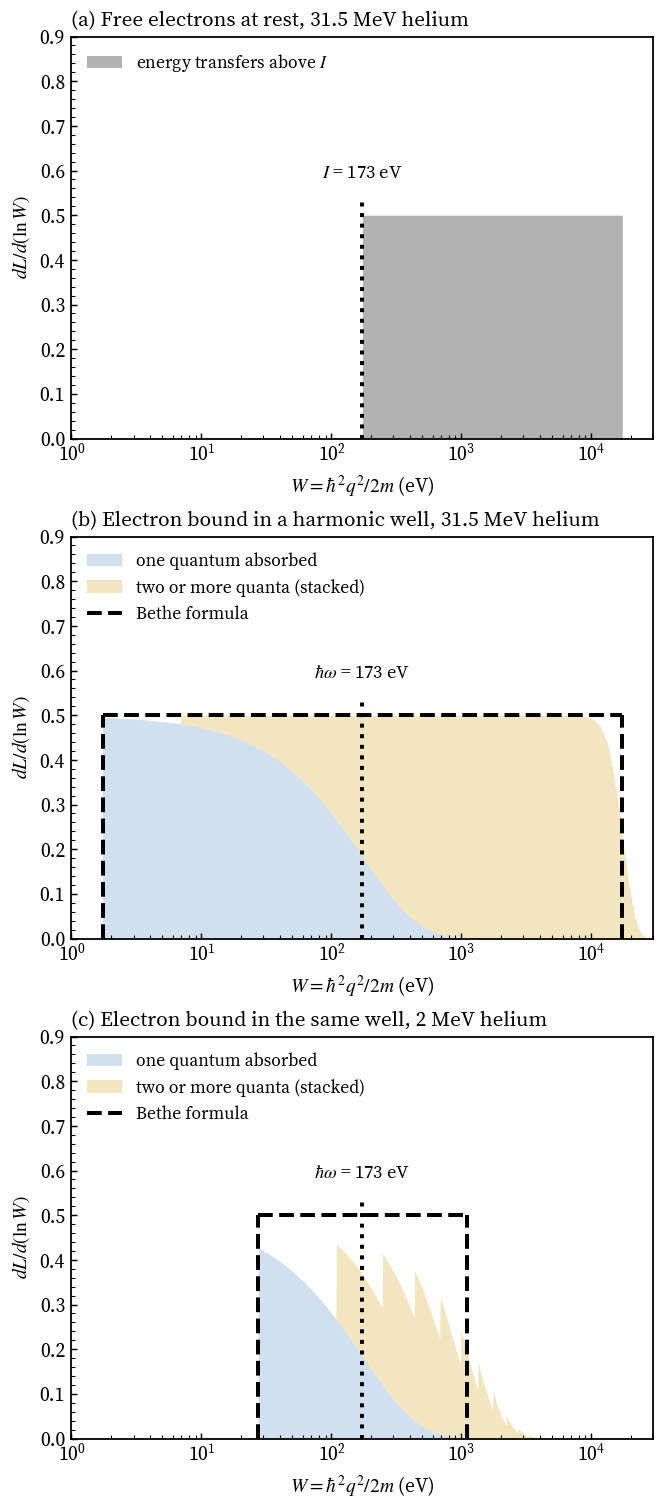

**The claim:** "An electron that needs 173 eV to be excited takes no energy from a kick that would give a free electron less than 173 eV."

**Panel (a) draws this claim.** A fast helium nucleus passes an electron and transfers momentum $p=\hbar q$. A free electron of mass $m$, initially at rest, would then gain the energy $W=p^2/2m$, which is the horizontal axis. For a given ion speed, the area in the plot is proportional to the energy the ion loses. The top is flat because hard kicks are rarer in just the proportion in which they deliver more energy. The grey area ends on the right at $2mv^2$, the gain in a head-on collision with an ion of speed $v$. On the left it is cut at 173 eV, as the claim demands.

**Panel (b) refutes it.** Now the electron really is bound, in a harmonic well that accepts energy only in quanta of $\hbar\omega=173$ eV. Look to the left of the dotted line, where the claim allows nothing. Count the decades from there to the left edge of the dashed box, then those to its right edge. The widths match, so the claim discards about half of the energy loss.

How can a 10 eV kick excite a 173 eV step? It usually doesn't. But where the ion is fast enough to reach all the important levels, the *average* energy taken per kick is still $W$, as for a free electron. At $W=10$ eV, the blue part makes up about 0.47 of the total height of 0.50, so single quanta supply about 9.4 eV of the average. The chance of absorbing one is therefore

$$\frac{9.4\ \text{eV}}{173\ \text{eV}}\approx 0.05 .$$

About one kick in twenty delivers a whole quantum, and the rest deliver almost always nothing. The ion pays the full 173 eV, while the force that binds the electron takes up the momentum that doesn't match. The threshold applies to the energy absorbed, not to $W$.

**The left edge adds a second condition.** An ion that gives up a small momentum $p$ can lose at most the energy $vp$. One quantum therefore needs $p\ge\hbar\omega/v$, or

$$W\ge\frac{(\hbar\omega)^2}{2mv^2}.$$

The denominator is the right edge of the box. This is why the dotted line sits midway on the logarithmic axis: a slower ion pulls both edges towards it.

**Panel (c) tests this with a slower ion.** The right edge is now near 1100 eV, so the left one should lie at $173^2/1100\approx27$ eV. Check it on the axis. There is still plenty of blue between this edge and the dotted line, so the claim fails here too.

But the colour no longer fills the box, and the sawtooth shows why. Two quanta need twice the momentum, hence four times the $W$: $4\times27\approx110$ eV. Find the first vertical jump. Three quanta need nine times the $W$ of one, and the next jump follows there. Before each jump, the ion can't supply an excitation that would have contributed to the average, and white space remains under the dashed line.

Some colour also spills past the right edge, because a bound electron is already moving and the head-on limit for an electron at rest isn't sharp for it. This doesn't make up for the gaps: the whole coloured area is only 72% of the box. The dashed Bethe formula, which works very well in (b), overestimates the loss in (c).

The 173 eV is the mean excitation energy of silicon, but the single well is a model. Silicon's electrons are bound with many different energies, so the 72% can't be carried over to it. The calculation also treats the ion's pull on the electron as a weak disturbance.

**What remains of the claim:** a bound electron can't absorb less than one quantum, yet a kick with a much smaller $W$ can deliver that quantum, provided the ion is fast enough to supply the energy with so little momentum.